\section{Adhesion-limited aspect ratio under one-sided suction}

\subsection{Loads and detachment criterion}

A rinse liquid fills the space of width $s$ on one side of a resist line of height $H$ and width $w$ that stands on an organic antireflective coating. The other side and the top are dry. All forces are per unit length of line, pressures are measured from ambient, and tension is positive. The premises are:
\begin{itemize}
\item the line is rigid and weightless, and both walls of the filled space are vertical;
\item the liquid has surface tension $\gamma$ and meets both walls at their upper edges with contact angle $0<\theta<90^\circ$, measured through the liquid;
\item gravity in the liquid and surface stresses of the solid are left out, and the meniscus pulls on the line with force $\gamma$ along its tangent;
\item the normal stress across the foot varies linearly, and the line detaches when its largest tension reaches the adhesion strength $\sigma_a$.
\end{itemize}

The meniscus is a circular arc of radius $s/(2\cos\theta)$, so the liquid is below ambient pressure by
\begin{equation}
p=\frac{2\gamma\cos\theta}{s}.
\label{eq:p}
\end{equation}
This suction loads the line towards the liquid with moment $pH^2/2=\gamma\cos\theta\,H^2/s$ about the foot. The dry edge of the foot is therefore in tension. The section modulus is $w^2/6$, and for suction alone the edge stress is $6\gamma\cos\theta\,H^2/(sw^2)$. Setting it equal to $\sigma_a$ gives
\begin{equation}
\frac{H}{w}=A_0\equiv\sqrt{\frac{\sigma_a s}{6\gamma\cos\theta}} .
\label{eq:A0}
\end{equation}

The pull at the contact line adds two loads. Its horizontal part $\gamma\sin\theta$ acts at height $H$. Its vertical part $\gamma\cos\theta$ acts downwards on the wet face, at distance $w/2$ from the centre of the foot. The total moment and the edge stress are
\begin{equation}
M=\frac{\gamma\cos\theta\,H^2}{s}+\gamma\sin\theta\,H+\frac{\gamma\cos\theta\,w}{2},
\qquad
\sigma=\frac{6M}{w^2}-\frac{\gamma\cos\theta}{w}.
\label{eq:M}
\end{equation}

\subsection{Dimensional analysis}

With suction alone, the quantities are $H$, $w$, $p$ and $\sigma_a$, so $H/w$ is a function of $\sigma_a/p$. A moment proportional to $pH^2$ and a section modulus proportional to $w^2$ make this function a square root. Equation \eqref{eq:A0} is $A_0=\sqrt{\sigma_a/(3p)}$.

The contact-line pull brings in $\gamma$ separately from $p$. Two further groups then appear besides $A=H/w$ and $\theta$:
\begin{equation}
q=\frac{s}{w},\qquad \Sigma=\frac{\sigma_a w}{\gamma}.
\label{eq:groups}
\end{equation}
Setting $\sigma=\sigma_a$ in \eqref{eq:M} gives
\begin{equation}
\frac{6\cos\theta}{q}A^2+6\sin\theta\,A+2\cos\theta=\Sigma ,
\label{eq:master}
\end{equation}
or $A^2+q\tan\theta\,A+q/3=A_0^2$, with positive root
\begin{equation}
A=-\frac{q\tan\theta}{2}+\sqrt{\frac{q^2\tan^2\theta}{4}+A_0^2-\frac q3}.
\label{eq:root}
\end{equation}
Hence $A<A_0$: the contact-line pull lowers the limit.

\subsection{Crossover and geometric bound}

The suction moment equals the moment of the horizontal pull when
\begin{equation}
H=s\tan\theta,\qquad\text{that is}\qquad A=q\tan\theta .
\label{eq:cross}
\end{equation}
Taller lines are on the suction side of this crossover. Inserting \eqref{eq:cross} in \eqref{eq:master} gives
\begin{equation}
\Sigma_\times=2\cos\theta+\frac{12q\sin^2\theta}{\cos\theta}.
\label{eq:Sx}
\end{equation}

The meniscus must also clear the floor of the space. It sags by $mw q$ below the edges, with $m=(1-\sin\theta)/(2\cos\theta)$, so $A>mq$ is required. Since $m(m+\tan\theta)=1/4$, equation \eqref{eq:master} turns this requirement into
\begin{equation}
\Sigma>\Sigma_{\min}=\left(2+\frac{3q}{2}\right)\cos\theta .
\label{eq:bound}
\end{equation}
The crossover satisfies the bound when $\tan\theta>m$, which means $\sin\theta>1/3$. For smaller angles, every admissible line is on the suction side.

\subsection{Regimes of each parameter}

\paragraph{Adhesion strength and surface tension.} Both enter through $\Sigma$. For large $\sigma_a$ or small $\gamma$, expansion of \eqref{eq:root} in $1/A_0$ gives
\begin{equation}
A=A_0-\frac{q\tan\theta}{2}+\frac{1}{2A_0}\left(\frac{q^2\tan^2\theta}{4}-\frac q3\right)+O(A_0^{-3}).
\label{eq:strong}
\end{equation}
Lowering $\sigma_a$ or raising $\gamma$ lowers $A_1=(\Sigma-2\cos\theta)/(6\sin\theta)$. When $A_1\ll q\tan\theta$, the horizontal pull has a larger moment than the suction, and
\begin{equation}
A=A_1-\frac{A_1^2}{q\tan\theta}+\cdots .
\label{eq:weak}
\end{equation}
The bound $A>mq$ gives $A/(q\tan\theta)>(1-\sin\theta)/(2\sin\theta)$. The regime \eqref{eq:weak} is thus fully developed as $\theta$ approaches $90^\circ$; at a lower angle the bound cuts it off.

\paragraph{Space.} Hold $w$ fixed and write $B^2=(\Sigma-2\cos\theta)/(6\cos\theta)$. For small $s$,
\begin{equation}
A=B\sqrt q-\frac{q\tan\theta}{2}+O(q^{3/2}).
\label{eq:smalls}
\end{equation}
For $\theta$ near $90^\circ$, equation \eqref{eq:weak} applies at large $s$ within the admissible range. The crossover and the end of the admissible range are
\begin{equation}
s_\times=\frac{B^2w}{2\tan^2\theta},\qquad s_{\max}=4B^2w .
\label{eq:sx}
\end{equation}

\paragraph{Line width.} Hold $s$ fixed, so that $A_0$ is constant. For large $w$,
\begin{equation}
A=A_0-\frac sw\left(\frac{\tan\theta}{2}+\frac{1}{6A_0}\right)+O(w^{-2}).
\label{eq:widew}
\end{equation}
For $\theta$ near $90^\circ$, equation \eqref{eq:weak} applies at small $w$ down to the geometric bound. With the length $\ell=\gamma\cos\theta/\sigma_a$, the crossover and the bound are
\begin{equation}
w_\times=\ell\left(1+\sqrt{1+\frac{12s\tan^2\theta}{\ell}}\right),\qquad
w_{\min}=\ell+\sqrt{\ell^2+\frac{3s\ell}{2}} .
\label{eq:wx}
\end{equation}

\paragraph{Contact angle.} For small $\theta$ in radians and $\Sigma>2$,
\begin{equation}
A=\sqrt{\frac{q(\Sigma-2)}{6}}-\frac{q\theta}{2}+O(\theta^2).
\label{eq:smallth}
\end{equation}
Near $90^\circ$, put $\varepsilon=\pi/2-\theta$. Then
\begin{equation}
A=\frac{\Sigma}{6}-\varepsilon\left(\frac{\Sigma^2}{36q}+\frac13\right)+O(\varepsilon^2).
\label{eq:largeth}
\end{equation}
Here $A_0$ diverges as $\varepsilon^{-1/2}$, while the full limit stays finite at $\sigma_aw/(6\gamma)$. For $q>1/6$ the crossover angle follows from \eqref{eq:Sx}:
\begin{equation}
\cos\theta_\times=\frac{24q}{\Sigma+\sqrt{\Sigma^2+96q(6q-1)}} .
\label{eq:thx}
\end{equation}

\paragraph{Uniform shrink.} If $s$ and $w$ are both multiplied by $\lambda$, then $q$ is unchanged and $A_0$ scales as $\lambda^{1/2}$. In the suction regime the permitted height therefore scales as $\lambda^{3/2}$.

\subsection{Numbers for a model resist line}

Take $w=30$ nm and $s=30$ nm. The model assumes $\sigma_a=50$ MPa for the interface between resist and antireflective coating, and $\gamma=0.05$ N/m and $\theta=30^\circ$ for the rinse. The results belong to this model.

The suction is $p=2.89$ MPa, and the groups are $q=1$ and $\Sigma=30$. Suction alone gives $A_0=2.40$. The first correction in \eqref{eq:strong} lowers this to 2.11, and the second gives 2.06. The root \eqref{eq:root} is $A=2.06$, which corresponds to a height of 61.8 nm. Equation \eqref{eq:A0} would allow 72.1 nm.

The table varies one parameter at a time and holds the others at their set values. The last column follows from \eqref{eq:bound}.

\begin{center}
\begin{tabular}{lccc}
\hline
Parameter & Set value & Crossover & Geometric bound\\
\hline
$\sigma_a$ (MPa) & 50 & 8.66 & above 5.05\\
$\gamma$ (N/m) & 0.05 & 0.289 & below 0.495\\
$s$ (nm) & 30 & 245 & below 653\\
$w$ (nm) & 30 & 11.1 & above 7.17\\
$\theta$ (degrees) & 30 & 69.1 & none below $90^\circ$\\
\hline
\end{tabular}
\end{center}

The permitted height exceeds $s\tan\theta=17.3$ nm, so the model line is on the suction side of the crossover. The contact-line pull still lowers its permitted aspect ratio by 14.2 percent.

The step from suction alone, equation \eqref{eq:A0}, to the full root \eqref{eq:root} is plotted against contact angle, with $w=30$ nm, $s=30$ nm, $\sigma_a=50$ MPa and $\gamma=0.05$ N/m held fixed. The two limits lie close together at small angles, but towards $90^\circ$ $A_0$ diverges, while $A$ passes through a shallow minimum and then rises towards the finite value $\sigma_aw/(6\gamma)=5$. To the right of the crossover at $\theta_\times=69.1^\circ$, the horizontal pull has a larger moment than the suction.

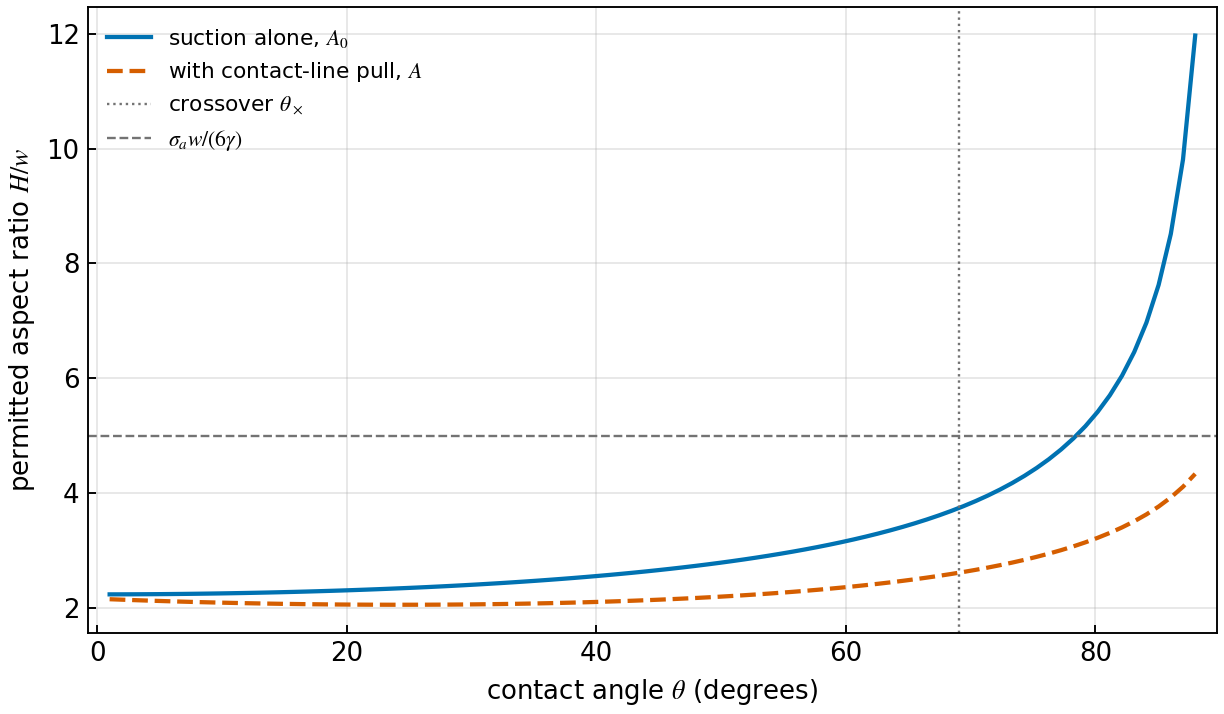

